# T² thermal conductivity from resonant scattering by two-level systems

Phonons that are absorbed and re-emitted by tunnelling two-level systems with a broad distribution of parameters give

$$\kappa=\frac{k_B^3T^2}{6\pi\hbar^2}\sum_i\frac{1}{C_iv_i},\qquad C_i=\frac{P\gamma_i^2}{\rho v_i^2}.$$

The sum runs over one longitudinal and two transverse phonon branches. This page derives the result and evaluates it for a model clathrate at 0.5 K.

## 1. Premises and conventions

**Phonons.** The solid is an isotropic elastic continuum of density $\rho$ and unlimited size. Branch $i$ has $\omega=v_ik$, with $k$ the wavenumber. Resonant scattering by two-level systems is the one scattering process included.

**Two-level systems.** Each system has the Hamiltonian

$$H_0=\tfrac12\left(\Delta\,\sigma_z+\Delta_0\,\sigma_x\right),\qquad \Delta\ge 0,\quad \Delta_0>0,$$

where $\Delta$ is the asymmetry of the two wells, $\Delta_0$ the tunnelling energy, and $\sigma_z,\sigma_x$ are Pauli matrices. The number of systems per volume in $d\Delta\,d\Delta_0$ is

$$\frac{P}{\Delta_0}\,d\Delta\,d\Delta_0$$

with constant $P$. The wells are labelled so that $\Delta\ge0$; this convention fixes the meaning of $P$.

**Coupling.** Let $u$ be the displacement along the polarisation and $r$ the coordinate along the propagation direction. The strain is $e=\partial u/\partial r$ for every branch. It changes $\Delta$ by $2\gamma_ie$ and leaves $\Delta_0$ unchanged, so the perturbation is

$$H'=\gamma_i e\,\sigma_z .$$

The coupling energy $\gamma_i$ is the same for all systems and propagation directions. The strain is uniform across one system and weak enough for Fermi's golden rule.

**Populations.** The two-level systems are in equilibrium at the local temperature $T$.

## 2. Transition matrix element

Write $\Delta=E\cos\theta$ and $\Delta_0=E\sin\theta$ with $0<\theta\le\pi/2$. The eigenvectors of $H_0$ are

$$|+\rangle=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad |-\rangle=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix},$$

with energies $\pm E/2$, so the splitting is $E=\sqrt{\Delta^2+\Delta_0^2}$. In this basis

$$\langle+|\sigma_z|-\rangle=-2\sin(\theta/2)\cos(\theta/2)=-\sin\theta .$$

A wave $e=e_0\cos(kr-\omega t)$ therefore drives transitions with an oscillating matrix element of amplitude $\gamma_ie_0\sin\theta$. The cosine splits into two exponentials, each with half this amplitude, and one of them is resonant. The golden rule gives the transition rate

$$w=\frac{2\pi}{\hbar}\left(\frac{\gamma_ie_0\sin\theta}{2}\right)^2\delta(E-\hbar\omega).$$

The rate is the same for upward and downward driven transitions.

## 3. Net absorption

With $x=\hbar\omega/(k_BT)$, the occupation probabilities of the two levels at resonance are

$$p_+=\frac{1}{e^x+1},\qquad p_-=\frac{e^x}{e^x+1},\qquad p_--p_+=\tanh\frac{x}{2}.$$

Upward transitions take energy $\hbar\omega$ from the wave and driven downward transitions return it. The net power absorbed by one system is thus $\hbar\omega\,w\,(p_--p_+)$.

To sum over systems, use $d\Delta\,d\Delta_0=E\,dE\,d\theta$. The distribution becomes

$$\frac{P}{E\sin\theta}\,E\,dE\,d\theta=\frac{P}{\sin\theta}\,dE\,d\theta .$$

The delta function sets $E=\hbar\omega$, and the power absorbed per volume is

$$Q=\frac{\pi}{2}\,\omega P\gamma_i^2e_0^2\tanh\frac{x}{2}\int_0^{\pi/2}\sin\theta\,d\theta=\frac{\pi}{2}\,\omega P\gamma_i^2e_0^2\tanh\frac{x}{2}.$$

The factor $\sin^2\theta$ from the rate has cancelled the $1/\sin\theta$ of the distribution, so the angular integral converges and equals 1.

The kinetic and elastic energies of the travelling wave have equal averages. With displacement amplitude $u_0$ and $e_0=ku_0$, their sum per volume is

$$U=\tfrac12\rho\omega^2u_0^2=\tfrac12\rho v_i^2e_0^2 .$$

The energy decays at the rate $1/\tau_i=Q/U$, and the energy mean free path is $l_i=v_i\tau_i$. Hence

$$\boxed{\frac1{l_i}=\frac{\pi C_i\,\omega}{v_i}\tanh\frac{\hbar\omega}{2k_BT}},\qquad C_i=\frac{P\gamma_i^2}{\rho v_i^2}.$$

## 4. Why this rate relaxes the phonon occupation

The calculation above treats a classical wave. For a phonon mode with occupation $n$, absorption is proportional to $n$ and emission to $n+1$, with a common factor $A$:

$$\frac{dn}{dt}=A\left[p_+(n+1)-p_-n\right]=-A(p_--p_+)\,(n-n_0),$$

$$n_0=\frac{p_+}{p_--p_+}=\frac1{e^x-1}.$$

The occupation relaxes to the Bose–Einstein value $n_0$. For large $n$ the equation describes the decay of a classical wave, which identifies $A(p_--p_+)$ with $1/\tau_i$. Spontaneous emission supplies the equilibrium value $n_0$ and leaves the relaxation rate unchanged.

## 5. From mean free path to conductivity

Let the temperature vary along $z$, and let a phonon travel at angle $\vartheta$ to $z$. To first order in the gradient, the steady-state Boltzmann equation reads

$$v_i\cos\vartheta\,\frac{\partial n_0}{\partial T}\frac{dT}{dz}=-\frac{n-n_0}{\tau_i}.$$

Each mode carries the energy flux $\hbar\omega\,v_i\cos\vartheta\,(n-n_0)$ per volume of solid; the isotropic part $n_0$ carries no net flux. The average of $\cos^2\vartheta$ over directions is $1/3$. The number of modes per volume and angular frequency follows from $4\pi k^2dk/(2\pi)^3$:

$$g_i(\omega)=\frac{\omega^2}{2\pi^2v_i^3}.$$

Dividing the total flux by $-dT/dz$ gives

$$\kappa=\frac13\sum_i\int_0^\infty g_i(\omega)\,\hbar\omega\frac{\partial n_0}{\partial T}\,v_il_i\,d\omega,
\qquad
\hbar\omega\frac{\partial n_0}{\partial T}=k_B\frac{x^2e^x}{(e^x-1)^2}.$$

Insert $l_i=(v_i/\pi C_i\omega)\coth(x/2)$. One power of $\omega$ cancels. With $\omega=k_BTx/\hbar$,

$$\kappa=\sum_i\frac{k_B}{6\pi^3C_iv_i}\left(\frac{k_BT}{\hbar}\right)^2 I,
\qquad
I=\int_0^\infty\frac{x^3e^x}{(e^x-1)^2}\coth\frac{x}{2}\,dx .$$

The temperature dependence is now explicit: $I$ is a pure number, and the prefactor is proportional to $T^2$.

## 6. The integral

Since $e^x/(e^x-1)^2=1/[4\sinh^2(x/2)]$,

$$I=\frac14\int_0^\infty x^3\,\frac{\cosh(x/2)}{\sinh^3(x/2)}\,dx .$$

The integrand, including the factor $1/4$, tends to 2 as $x\to0$. The integral therefore converges at its lower end, although $l_i$ diverges there as $\omega^{-2}$.

The fraction $\cosh(x/2)/\sinh^3(x/2)$ is the derivative of $-1/\sinh^2(x/2)$. Integrate by parts; the boundary term $-x^3/[4\sinh^2(x/2)]$ vanishes at both ends:

$$I=\frac34\int_0^\infty\frac{x^2}{\sinh^2(x/2)}\,dx
=3\int_0^\infty\frac{x^2e^x}{(e^x-1)^2}\,dx .$$

A second integration by parts, again with vanishing boundary terms, gives

$$I=6\int_0^\infty\frac{x}{e^x-1}\,dx
=6\sum_{m=1}^\infty\int_0^\infty x\,e^{-mx}\,dx
=6\sum_{m=1}^\infty\frac1{m^2}=\pi^2 .$$

The geometric series may be integrated term by term because all its terms are positive.

## 7. Result

With $I=\pi^2$,

$$\boxed{\kappa=\frac{k_B^3T^2}{6\pi\hbar^2}\sum_i\frac1{C_iv_i}
=\frac{\rho k_B^3T^2}{6\pi\hbar^2P}\sum_i\frac{v_i}{\gamma_i^2}}.$$

The second form follows by inserting $C_i$. At fixed $\rho$, $v_i$ and $\gamma_i$, doubling $P$ halves $\kappa$.

## 8. Illustration: a model clathrate at 0.5 K

Take a model crystal of composition Sr₈Ga₁₆Ge₃₀ that satisfies the premises of section 1. All material parameters here are assumed: the density is 5400 kg/m³, the distribution constant is $P=$ 10⁴⁵ J⁻¹ m⁻³, and the sound velocities and coupling energies are those in the table. The last two columns follow from the formulas above.

| Branch | Assumed $v_i$ (m/s) | Assumed $\gamma_i$ (eV) | $C_i$ | $\kappa_i$ (W m⁻¹ K⁻¹) |
|---|---|---|---|---|
| longitudinal | 4000 | 1.0 | 2.97 × 10⁻⁴ | 0.00264 |
| transverse, each of two | 2400 | 0.6 | 2.97 × 10⁻⁴ | 0.00440 |

The two values of $C_i$ agree because the assumed ratio $\gamma_i/v_i$ is the same for both kinds of branch. Adding one longitudinal and two transverse contributions gives

$\kappa=$ 0.0114 W m⁻¹ K⁻¹.

The transverse branches supply 76.9 % of this conductivity. The corresponding coefficient is $\kappa/T^2=$ 0.0458 W m⁻¹ K⁻³.

For a longitudinal phonon with $\hbar\omega=3k_BT$, the mean free path is 24.1 μm. The ratio of wavelength to mean free path is $2\pi^2C_i\tanh(x/2)$ in each branch. It stays below $2\pi^2C_i=$ 0.00586, so the model's phonons travel many wavelengths between scattering events.

Frequencies above $x=$ 20 contribute a fraction 1.9 × 10⁻⁶ of $I$. At 0.5 K this value of $x$ corresponds to $\omega/2\pi=$ 0.208 THz. If the linear dispersion and the distribution of two-level systems hold up to that frequency, cutting off the integral there lowers the calculated $\kappa$ by this same fraction.

The plot below shows the contribution to $\kappa$ per unit frequency $\omega/2\pi$, summed over the three branches, at three temperatures; the density, $P$, $v_i$ and $\gamma_i$ keep their assumed values. The area under each curve is the conductivity. Doubling $T$ doubles both the height at low frequency and the width in frequency, so the area grows fourfold, as $T^2$ requires.

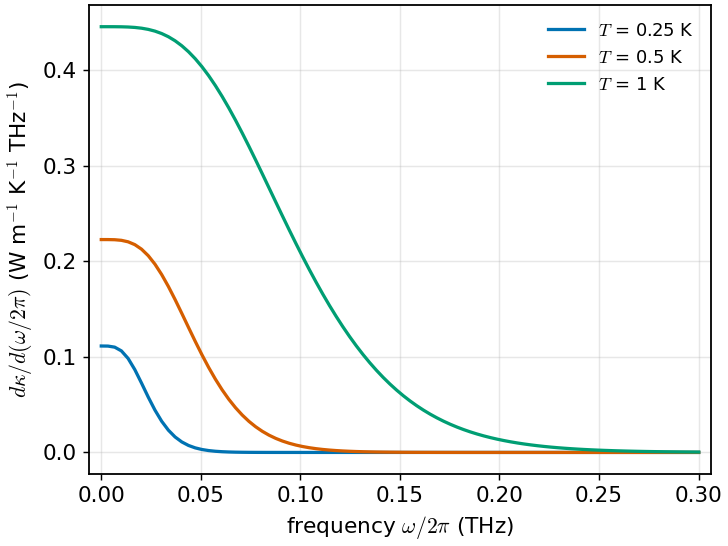

